## Problem

A narrow released silicon strip carries a heavily boron-doped silicon layer (the film, thickness $h_f$) on undoped silicon (the substrate, thickness $h_s$). The substrate is thinned from its free face while $h_f$ and the mismatch strain $e$ stay fixed. Find the largest curvature and the substrate thickness at which it occurs.

**Premises.** Strains are small, both layers are linear elastic with the same Young's modulus $E$, the layers are perfectly bonded, plane sections stay plane, and only axial stress acts. No external force or moment is applied.

**Conventions.** $e$ is the free axial strain of the film minus that of the substrate. The total thickness is $h=h_f+h_s$. The coordinate $z$ runs from the mid-plane of the strip towards the film, so the film occupies $h/2-h_f<z<h/2$. Positive curvature $\kappa$ puts the film on the convex side.

**Data of the model.** The film thickness is 2000 nm, and the mismatch strain is assumed to be −0.001: the free film is shorter than the free substrate.

## Solution

### (a) Two-mode model

Under the premises the axial strain, measured from the free substrate, has two modes, a uniform stretch $a$ and a bend $\kappa$:

$$\varepsilon(z)=a+\kappa z .$$

The elastic energy per unit area of the strip is

$$U=\frac E2\left[\int_{-h/2}^{h/2-h_f}(a+\kappa z)^2dz+\int_{h/2-h_f}^{h/2}(a+\kappa z-e)^2dz\right].$$

The film has its centre at $z=h_s/2$, so $\int_{\text{film}}z\,dz=h_fh_s/2$. The integrals then give

$$U=\frac E2\left[h a^2+\frac{h^3}{12}\kappa^2-2e h_f a-e h_f h_s\kappa+e^2h_f\right].$$

There is no term in $a\kappa$, so the modes decouple. Both quadratic coefficients are positive, so the stationary point is the unique minimum:

$$a=\frac{e h_f}{h},\qquad \boxed{\kappa=\frac{6e\,h_fh_s}{(h_f+h_s)^3}} .$$

The modulus cancels from both amplitudes.

### (b) Maximum at fixed film thickness

With $x=h_s/h_f$,

$$|\kappa|=\frac{|e|}{h_f}\,g(x),\qquad g(x)=\frac{6x}{(1+x)^3},\qquad g'(x)=\frac{6(1-2x)}{(1+x)^4}.$$

The derivative vanishes at $x=1/2$, where $g=8/9$. That this is the global maximum follows from the identity

$$\frac89-g(x)=\frac{2(2x-1)^2(x+4)}{9(1+x)^3}\ \ge 0\qquad(x>0),$$

with equality at $x=1/2$ alone. Hence

$$\boxed{h_s=\frac{h_f}{2},\qquad |\kappa|_{\max}=\frac{8|e|}{9h_f}} .$$

### (c) Why the curvature does not diverge

For $h_s\gg h_f$ the result of (a) reduces to Stoney's form for this strip,

$$\kappa_{\text{St}}=\frac{6e h_f}{h_s^2}.$$

Extrapolated to $h_s\to0$, this form diverges. The full result instead gives $\kappa\to 6e h_s/h_f^2\to0$. The bending moment of the mismatch, $Ee h_fh_s/2$, vanishes with the substrate, while the bending stiffness per unit width, $Eh^3/12$, tends to the finite value $Eh_f^3/12$. At the same time $a\to e$: the film relaxes by pure stretch.

The ratio of the two expressions is $\kappa_{\text{St}}/\kappa=(h/h_s)^3$, which equals 27 at the maximum.

### (d) Numbers

The maximum lies at $h_s=$ 1000 nm. There the stretch is $a=$ −6.67 × 10⁻⁴ and the curvature is $\kappa=$ −444 m⁻¹. The negative sign puts the film on the concave side.

| $h_s/h_f$ | $\lvert\kappa\rvert$ (m⁻¹) | $\lvert\kappa_{\text{St}}\rvert$ (m⁻¹) |
|---|---|---|
| 4 | 96 | 188 |
| 1 | 375 | 3000 |
| 1/2 | 444 | 12000 |
| 1/4 | 384 | 48000 |
| 1/8 | 263 | 1.92 × 10⁵ |

These values belong to the model with the assumed mismatch. Thinning from $h_s=4h_f$ first raises the curvature and, below $h_s=h_f/2$, lowers it.

The curvature magnitude $|\kappa|$ is plotted against the substrate thickness $h_s$ on logarithmic axes, with the film thickness fixed at 2000 nm and the mismatch strain at −0.001. The full result and Stoney's form approach each other for thick substrates. On thinning, the full result passes through its maximum at $h_s=h_f/2$ and falls, while Stoney's form keeps rising.

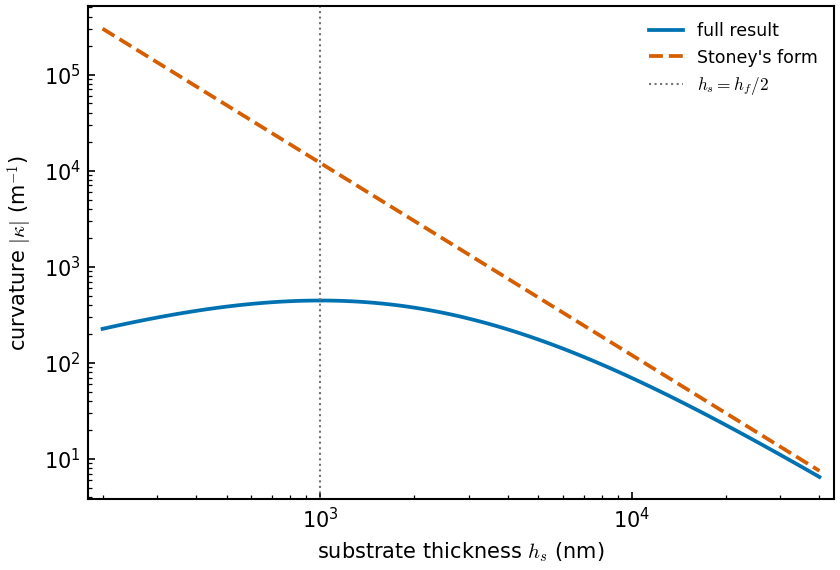

### (e) Comparison with the general bilayer

Now let the film and substrate have moduli $E_f$ and $E_s$, with the other premises unchanged. Measure $y$ from the interface towards the film and write $\varepsilon=\alpha+\kappa y$. Zero net force and zero net moment require

$$\begin{pmatrix}A&B\\B&D\end{pmatrix}\begin{pmatrix}\alpha\\\kappa\end{pmatrix}=eE_f\begin{pmatrix}h_f\\h_f^2/2\end{pmatrix},$$

$$A=E_fh_f+E_sh_s,\quad B=\tfrac12(E_fh_f^2-E_sh_s^2),\quad D=\tfrac13(E_fh_f^3+E_sh_s^3).$$

Cramer's rule gives

$$\kappa=\frac{6e\,E_fE_s\,h_fh_s(h_f+h_s)}{E_f^2h_f^4+E_s^2h_s^4+E_fE_s\,h_fh_s\,(4h_f^2+6h_fh_s+4h_s^2)} .$$

For $E_f=E_s=E$ the denominator is $E^2(h_f+h_s)^4$ by the binomial theorem, and the formula becomes the result of (a). The two-mode model therefore reproduces the general bilayer at equal moduli for every thickness ratio, including the maximum $8|e|/(9h_f)$ at $h_s=h_f/2$.